## Question

A thermal SiO$_2$ film on 4H-SiC carries an equal biaxial stress $s$ in its plane, and its top surface is free of traction. Tension is positive, so a compression of magnitude $P$ means $s=-P$. The film is modelled as a homogeneous, isotropic, linearly elastic solid with Young's modulus $E$ and Poisson's ratio $\nu$.

Let $\rho$ be the density of the constrained film and $\rho_0$ the density of the same film after elastic release at the same temperature. The elastic part of the excess density is $x_{\rm el}=\rho/\rho_0-1$.

1. Show by two independent methods that, to first order in $s/E$,

$$x_{\rm el}=-\frac{2(1-2\nu)\,s}{E}.$$

2. State what each method assumes.
3. Evaluate $x_{\rm el}$ for $P=$ 0.1 GPa, with the assumed model parameters $E=$ 70 GPa and $\nu=$ 0.17. Repeat for $P=$ 0.3 GPa.
4. At the lower compression, the constrained film is given as 0.8 percent denser than a stress-free reference glass. Find the part of this excess that remains after elastic release.

## Solution 1, first method: strains from superposed stresses

Take $x$ and $y$ in the film plane and $z$ along its normal. All strains are measured from the released film. The stress components are

$$\sigma_{xx}=\sigma_{yy}=s,\qquad \sigma_{zz}=0,$$

and the shear stresses vanish.

**Strains.** A single normal stress $\sigma$ produces the strain $\sigma/E$ along its own axis and $-\nu\sigma/E$ along each of the two transverse axes. Linearity allows the effects of $\sigma_{xx}$ and $\sigma_{yy}$ to be added. Along $x$, the first contributes $s/E$ and the second $-\nu s/E$. The same holds along $y$ with the roles exchanged, so

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac{(1-\nu)s}{E}.$$

Along $z$, both stresses act transversely:

$$\varepsilon_{zz}=-\frac{2\nu s}{E}.$$

**Volume.** A block with released volume $V_0$ and edges along the axes has the constrained volume

$$V=V_0(1+\varepsilon_{xx})(1+\varepsilon_{yy})(1+\varepsilon_{zz}).$$

To first order, the relative volume change is the sum of the strains:

$$\frac{V-V_0}{V_0}=\frac{2(1-\nu)s}{E}-\frac{2\nu s}{E}=\frac{2(1-2\nu)s}{E}.$$

**Density.** The mass of the block is unchanged, so $\rho/\rho_0=V_0/V$. Expansion of the reciprocal to first order reverses the sign of the volume change:

$$x_{\rm el}=-\frac{2(1-2\nu)s}{E}.$$

This is the required result.

**Comparison with hydrostatic loading.** If the third normal stress also equals $s$, it adds $(1-2\nu)s/E$ to the sum of the strains. The total becomes $3(1-2\nu)s/E$. For $\nu\neq 1/2$, the biaxial density change is therefore two thirds of the hydrostatic one at equal stress magnitude.

## Solution 1, second method: minimum of the elastic energy

Here the substrate prescribes the in-plane strain $u$ of the film, and the film thickness adjusts itself. For principal strains $\varepsilon_1,\varepsilon_2,\varepsilon_3$, the isotropic elastic free energy per released volume is

$$W=\frac{\lambda}{2}(\varepsilon_1+\varepsilon_2+\varepsilon_3)^2+\mu(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2),$$

where $\lambda$ and $\mu$ are the Lamé constants. Stability requires $\mu>0$ and $3\lambda+2\mu>0$. These conditions also give $\lambda+\mu>0$ and $\lambda+2\mu>0$.

**Thickness.** Put $\varepsilon_1=\varepsilon_2=u$ and $\varepsilon_3=w$. No external force does work on the free top surface, so equilibrium minimises $W$ with respect to $w$ at fixed $u$:

$$\frac{\partial W}{\partial w}=2\lambda u+(\lambda+2\mu)w=0,
\qquad w=-\frac{2\lambda u}{\lambda+2\mu}.$$

The second derivative, $\lambda+2\mu$, is positive, so this is a minimum. The relative volume change to first order is

$$\theta=2u+w=\frac{4\mu u}{\lambda+2\mu}.$$

**Stress.** Substitution of $w$ into $W$ gives

$$W_{\min}(u)=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}\,u^2.$$

When $u$ changes by $du$, the two in-plane stresses do the work $2s\,du$ per released volume. Hence

$$s=\frac12\frac{dW_{\min}}{du}=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}\,u.$$

Elimination of $u$ between $\theta$ and $s$ leaves

$$\theta=\frac{2s}{3\lambda+2\mu}.$$

**Conversion to $E$ and $\nu$.** Apply the same energy to a bar pulled along one axis, with axial strain $a$ and both transverse strains equal to $t$:

$$W=\frac{\lambda}{2}(a+2t)^2+\mu(a^2+2t^2).$$

The sides are free, so $\partial W/\partial t=0$. This gives

$$t=-\frac{\lambda a}{2(\lambda+\mu)},\qquad
\nu=-\frac{t}{a}=\frac{\lambda}{2(\lambda+\mu)},\qquad
1-2\nu=\frac{\mu}{\lambda+\mu}.$$

The axial stress is the derivative of the minimised energy with respect to $a$. Division by $a$ yields

$$E=\frac{\mu(3\lambda+2\mu)}{\lambda+\mu}.$$

The quotient of the last two results is

$$\frac{E}{1-2\nu}=3\lambda+2\mu.$$

**Density.** It follows that $\theta=2(1-2\nu)s/E$. Conservation of mass gives $\rho/\rho_0=1/(1+\theta)$ to first order in the strains, and therefore

$$x_{\rm el}=-\theta=-\frac{2(1-2\nu)s}{E}.$$

The stability conditions give $E>0$ and $1-2\nu>0$. Compression, $s<0$, therefore raises the density.

## Solution 2: what each method assumes

**Both methods** assume

- a homogeneous, isotropic film with a linear elastic response;
- uniform strain in the region considered, with equal in-plane components and no shear;
- a traction-free top surface;
- strains small enough for the first-order expansion;
- release at constant temperature and constant mass, without inelastic deformation.

**The first method** takes the in-plane stress as given. It uses the uniaxial definitions of $E$ and $\nu$ together with superposition. The free surface enters as the condition $\sigma_{zz}=0$. No energy function is needed.

**The second method** takes the in-plane strain as prescribed. It assumes that a quadratic elastic free energy exists and is stable. The free surface enters through minimisation with respect to the thickness strain, and the stress follows from the work done in the plane.

The elastic constants of 4H-SiC do not enter either method once $s$ is specified. The substrate acts through the in-plane constraint that maintains this stress.

## Solution 3: numerical values

For $P=$ 0.1 GPa, $s=-P$ and the model strains are

| Quantity | Value (percent) |
|---|---|
| In-plane strain, $\varepsilon_{xx}=\varepsilon_{yy}$ | −0.119 |
| Thickness strain, $\varepsilon_{zz}$ | 0.0486 |
| Relative volume change, $2\varepsilon_{xx}+\varepsilon_{zz}$ | −0.189 |

The film contracts in its plane and expands along its normal. The in-plane contraction dominates the volume change, and

$$x_{\rm el}=\frac{2(1-2\nu)P}{E}$$

gives a densification of 0.189 percent.

For $P=$ 0.3 GPa, the same formula gives 0.566 percent. The result is proportional to $P$, so three times the compression produces three times the densification. Both values belong to the model with the assumed $E$ and $\nu$.

## Solution 4: separation of the excess density

Let $\rho_{\rm ref}$ be the density of the stress-free reference glass. The total excess $X=\rho/\rho_{\rm ref}-1$ and the excess after release $x_{\rm r}=\rho_0/\rho_{\rm ref}-1$ satisfy

$$1+X=\frac{\rho}{\rho_0}\,\frac{\rho_0}{\rho_{\rm ref}}=(1+x_{\rm el})(1+x_{\rm r}).$$

Therefore

$$x_{\rm r}=\frac{1+X}{1+x_{\rm el}}-1.$$

With $X=$ 0.8 percent and the elastic part at $P=$ 0.1 GPa, the remaining excess is $x_{\rm r}=$ 0.610 percent. It is larger than the elastic part. In this model, the stated compression therefore accounts for the smaller share of the given excess density, and the larger share remains after elastic release.

The elastic part rises with compression while the remaining part falls, and the two curves cross at $P=$ 0.212 GPa. Both parts are plotted against $P$ with the total excess held at $X=$ 0.8 percent, $E=$ 70 GPa and $\nu=$ 0.17. At the marked compression of 0.1 GPa, the remaining part lies well above the elastic one.

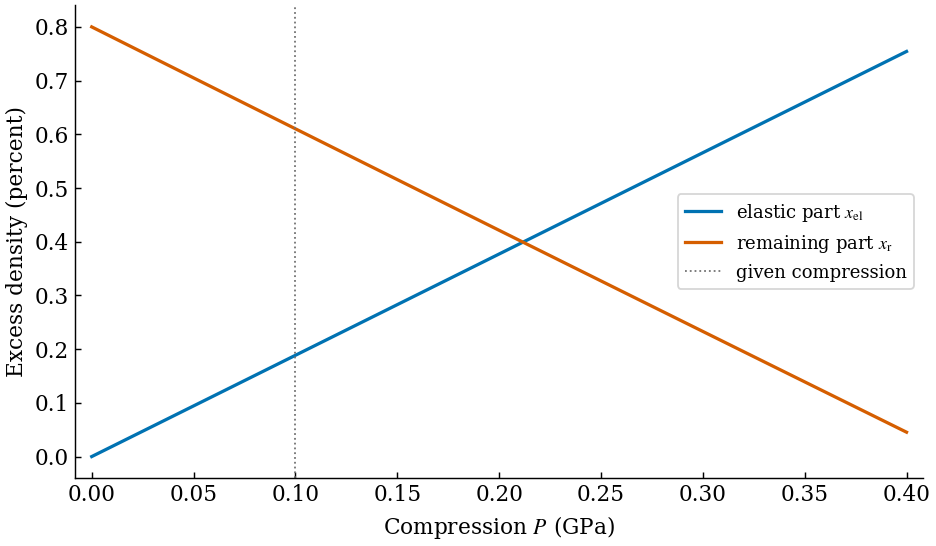

